\section*{When does the last liquid vanish? A four-cell model of a Ni--Sn--Ni joint}

A layer of liquid tin of thickness $h=10$ $\mu$m lies between two nickel layers at a constant 300 $^\circ$C. A solid compound grows on each nickel face and uses up the liquid, so the joint solidifies without cooling. The result to be reached is
\begin{equation}
t_{\mathrm{s}}=\frac{h^{2}}{4\varphi^{2}k}.
\label{eq:result}
\end{equation}
Here $k$ is defined by $x^{2}=kt$, where $x$ is the thickness of one compound layer, and $\varphi$ is the thickness of liquid used per unit thickness of compound. Four cells of compound, two on each side, are enough to obtain this time exactly. At each stop, write down your prediction before you read on.

\section*{1. The model}

Cut each compound layer into cells of width $a$, parallel to the nickel face. The premises are these.
\begin{itemize}
\item Both layers start at zero thickness and have the same properties.
\item Nickel diffuses through the compound with diffusivity $D$, and new compound forms at the liquid side.
\item The nickel concentration is $c_1$ at the nickel face and $c_2<c_1$ at the centre of the cell being built. Both values stay fixed, and $\Delta c=c_1-c_2$.
\item The concentration profile is steady while a cell is being built. Changes in the nickel stored in the profile are left out of the balance.
\item A cell is complete when $Ca$ nickel atoms per unit area have arrived, with the same $C$ for every cell.
\item The liquid dissolves no nickel, and each completed cell uses a liquid thickness $\varphi a$.
\item The nickel supply lasts until the liquid is gone.
\end{itemize}

The factor $\varphi$ follows from counting tin atoms. If the compound holds $n_{\mathrm{c}}$ tin atoms per unit volume and the liquid holds $n_{\mathrm{l}}$, then a compound thickness $x$ needs a liquid thickness $\varphi x$ with $\varphi=n_{\mathrm{c}}/n_{\mathrm{l}}$.

The numbers below use assumed values for this model joint: $\varphi=0.9$, $D=0.1$ $\mu$m$^2$/s and $\Delta c/C=0.05$. The times are therefore times of the model.

\section*{2. The first cell}

The centre of the first cell lies $a/2$ from the nickel face. The steady flux over that distance is
\begin{equation}
J_0=\frac{D\,\Delta c}{a/2}=\frac{2D\,\Delta c}{a}.
\end{equation}
The cell needs $Ca$ atoms per unit area, so its building time is
\begin{equation}
\tau=\frac{Ca}{J_0}=\frac{C a^{2}}{2D\,\Delta c}.
\label{eq:tau}
\end{equation}

\paragraph{Stop and predict.} The first cell is complete and the second is being built. Will the second take twice as long as the first, three times as long, or four times?

\section*{3. The second cell}

Let $u$ be the concentration at the centre of the completed cell. Nickel reaches this point over a distance $a/2$ and leaves it for the next centre over a distance $a$. In the steady state the two fluxes are equal:
\begin{equation}
\frac{D(c_1-u)}{a/2}=\frac{D(u-c_2)}{a}.
\end{equation}
Hence $2(c_1-u)=u-c_2$, which gives
\begin{equation}
u=\frac{2c_1+c_2}{3},\qquad
J_1=\frac{D(u-c_2)}{a}=\frac{2D\,\Delta c}{3a}=\frac{J_0}{3}.
\end{equation}
The second cell needs the same number of atoms at one third of the flux. It takes $3\tau$.

The factor is three because the diffusion distance has grown from $a/2$ to $3a/2$. The two cells together take
\begin{equation}
\tau+3\tau=4\tau .
\end{equation}
Twice the thickness has taken four times the time. Two cells per side are the smallest number that can show this: a single cell supplies one pair of thickness and time, and a power law with any exponent can be made to pass through one pair.

\section*{4. The liquid runs out}

\paragraph{Stop and predict.} Both sides build their cells at the same time. What cell width makes the liquid vanish just as the second cell on each side is completed?

\medskip
Four cells are built in all, and each uses $\varphi a$ of liquid. The condition is
\begin{equation}
h=4\varphi a,\qquad a=\frac{h}{4\varphi}.
\label{eq:width}
\end{equation}
The two sides share the liquid, but they work in parallel, so the elapsed time is $4\tau$ and not $8\tau$.

Now define $k=a^{2}/\tau$. Equation (\ref{eq:tau}) gives
\begin{equation}
k=\frac{2D\,\Delta c}{C},
\label{eq:k}
\end{equation}
in which the cell width has cancelled. The solidification time of the four-cell model is then
\begin{equation}
t_{\mathrm{s}}=4\tau=\frac{4a^{2}}{k}
=\frac{4}{k}\left(\frac{h}{4\varphi}\right)^{2}
=\frac{h^{2}}{4\varphi^{2}k},
\end{equation}
which is Equation (\ref{eq:result}).

For the model joint, $k=0.0100$ $\mu$m$^2$/s and $a=2.78$ $\mu$m. The course of the reaction is as follows.

\begin{center}
\begin{tabular}{lcc}
 & first cells & second cells \\
\hline
building time (s) & 771.6 & 2315 \\
time at completion (s) & 771.6 & 3086 \\
compound per side ($\mu$m) & 2.78 & 5.56 \\
liquid left ($\mu$m) & 5 & 0 \\
\end{tabular}
\end{center}

The first half of the liquid takes one quarter of the total time, and the second half takes three quarters. Equation (\ref{eq:result}), evaluated directly, gives $t_{\mathrm{s}}=3086$ s.

\section*{5. Any number of cells}

\paragraph{Stop and predict.} The building times so far are $\tau$ and $3\tau$. What is the time for the next cell after $M$ cells are complete, and what do $N$ cells take together?

\medskip
With $M$ cells complete, nickel crosses one half-cell and then $M$ full steps between centres. The same flux $J_M$ passes each step, so the concentration drops add up to
\begin{equation}
\Delta c=\frac{J_M}{D}\left(\frac a2+Ma\right),\qquad
J_M=\frac{2D\,\Delta c}{(2M+1)a}.
\end{equation}
The next cell takes $Ca/J_M=(2M+1)\tau$. The building times follow the odd numbers, whose sum is a square:
\begin{equation}
t_N=\tau\sum_{M=0}^{N-1}(2M+1)=N^{2}\tau .
\label{eq:square}
\end{equation}
Since $x=Na$ and $k=a^{2}/\tau$, each completed cell satisfies $x^{2}=kt$ exactly. If the liquid feeds $N$ cells per side, then $h=2N\varphi a$, and
\begin{equation}
t_{\mathrm{s}}=N^{2}\frac{a^{2}}{k}=\frac{h^{2}}{4\varphi^{2}k}.
\end{equation}
The number of cells has dropped out.

\section*{6. Comparison with continuous growth}

In a continuous layer of thickness $x$, the flux is $D\,\Delta c/x$ and the front advances at the rate
\begin{equation}
\frac{dx}{dt}=\frac{D\,\Delta c}{Cx}=\frac{k}{2x}.
\label{eq:ode}
\end{equation}
The liquid is gone when $2\varphi x=h$. Integration up to that thickness gives
\begin{equation}
t_{\mathrm{s}}=\int_{0}^{h/(2\varphi)}\frac{2x}{k}\,dx=\frac{h^{2}}{4\varphi^{2}k}.
\end{equation}

\paragraph{Stop and predict.} Why does a model with two coarse cells per side give the same value as this integral?

\medskip
The cell model replaces the integrand $2x/k$ across each cell by its value at the centre. Because the integrand is linear in $x$, its value at the centre equals its average over the cell:
\begin{equation}
\int_{Ma}^{(M+1)a}\frac{2x}{k}\,dx=(2M+1)\frac{a^{2}}{k}=(2M+1)\tau .
\end{equation}
Every building time therefore agrees with the continuous law.

The position of the centre matters. Suppose the diffusion distance were measured to the far edge of the cell being built. It would be $(M+1)a$, the building times would be $2(M+1)\tau$, and their sum would be $N(N+1)\tau$. For two cells per side this is $6\tau$ instead of $4\tau$. The ratio to the continuous time is $(N+1)/N$, which tends to 1 as $N$ grows.

\paragraph{Stop and predict.} Do the two descriptions also agree while a cell is only partly built?

\medskip
Measure the partly built thickness by the fraction of its nickel that has arrived. The flux is constant during a stage, so the thickness rises along a straight line between completed cells. The continuous law follows $x=a\sqrt{s}$ with $s=t/\tau$. For $M^{2}\le s\le (M+1)^{2}$, the continuous layer leads by
\begin{equation}
\delta=a\left[\sqrt{s}-M-\frac{s-M^{2}}{2M+1}\right].
\end{equation}
This lead is zero at both ends of the stage. Setting its derivative to zero gives $\sqrt{s}=M+\frac12$, and the largest lead is
\begin{equation}
\delta_{\max}=\frac{a}{4(2M+1)}.
\end{equation}
In the first stage it is $a/4$ per side, reached at $t=\tau/4$. Both sides together then hold back a liquid thickness $2\varphi a/4=h/8$, which is 1.25 $\mu$m in the model joint. In the second stage the largest lead is $a/12$. At the end of each stage the two descriptions coincide again, and the solidification time is one of these points.

The straight segments of the cell model lie below the continuous curve during each stage and meet it at every completed cell. Plotted is the compound thickness on one side against time for the model joint, with $h=10$ $\mu$m, $\varphi=0.9$ and $k=0.0100$ $\mu$m$^2$/s held fixed. The gap between the two is visibly smaller in the second stage than in the first.

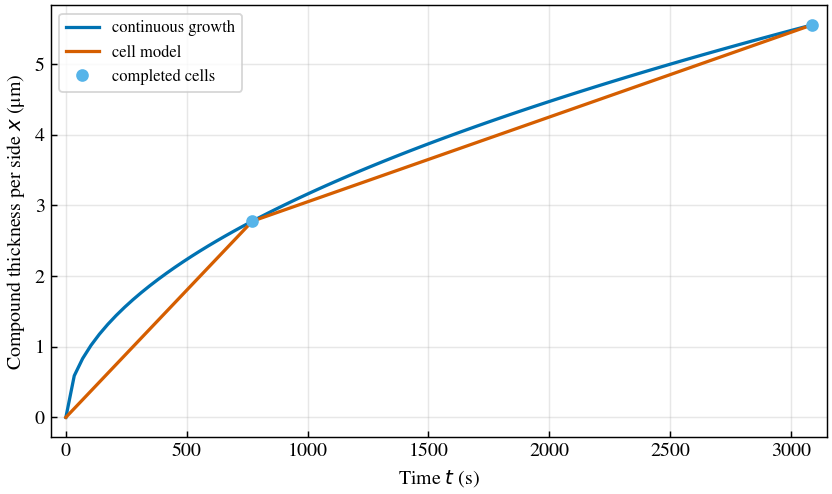

\section*{7. Two changes to the joint}

\paragraph{Stop and predict.} One nickel face is covered so that no compound grows there. The liquid thickness and the cell width stay the same. By what factor does the solidification time change?

\medskip
All four cells must now grow on one side. They take
\begin{equation}
(1+3+5+7)\tau=16\tau=4t_{\mathrm{s}}.
\end{equation}
The continuous law agrees: the final thickness is $h/\varphi$, and the time is $h^{2}/(\varphi^{2}k)$. For the model joint this is 1.235 × 10⁴ s. Halving the number of active faces doubles the final thickness of the remaining layer and so multiplies the time by four.

\paragraph{Stop and predict.} Both faces are active again, but each already carries one cell of compound when the clock starts. The liquid thickness is still $h$. How long does solidification take?

\medskip
The two cells to be built on each side are now the second and the third. They take $3\tau+5\tau=8\tau$, twice the time in Equation (\ref{eq:result}). For an initial thickness $x_0$ on each side, integrating Equation (\ref{eq:ode}) from $x_0$ to $x_0+h/(2\varphi)$ gives
\begin{equation}
t=\frac{h^{2}}{4\varphi^{2}k}+\frac{x_0h}{\varphi k}.
\end{equation}
With $x_0=a=h/(4\varphi)$, the second term equals the first, as the cell count requires. Equation (\ref{eq:result}) is the case $x_0=0$, with two equal layers, constant $k$ and constant $\varphi$.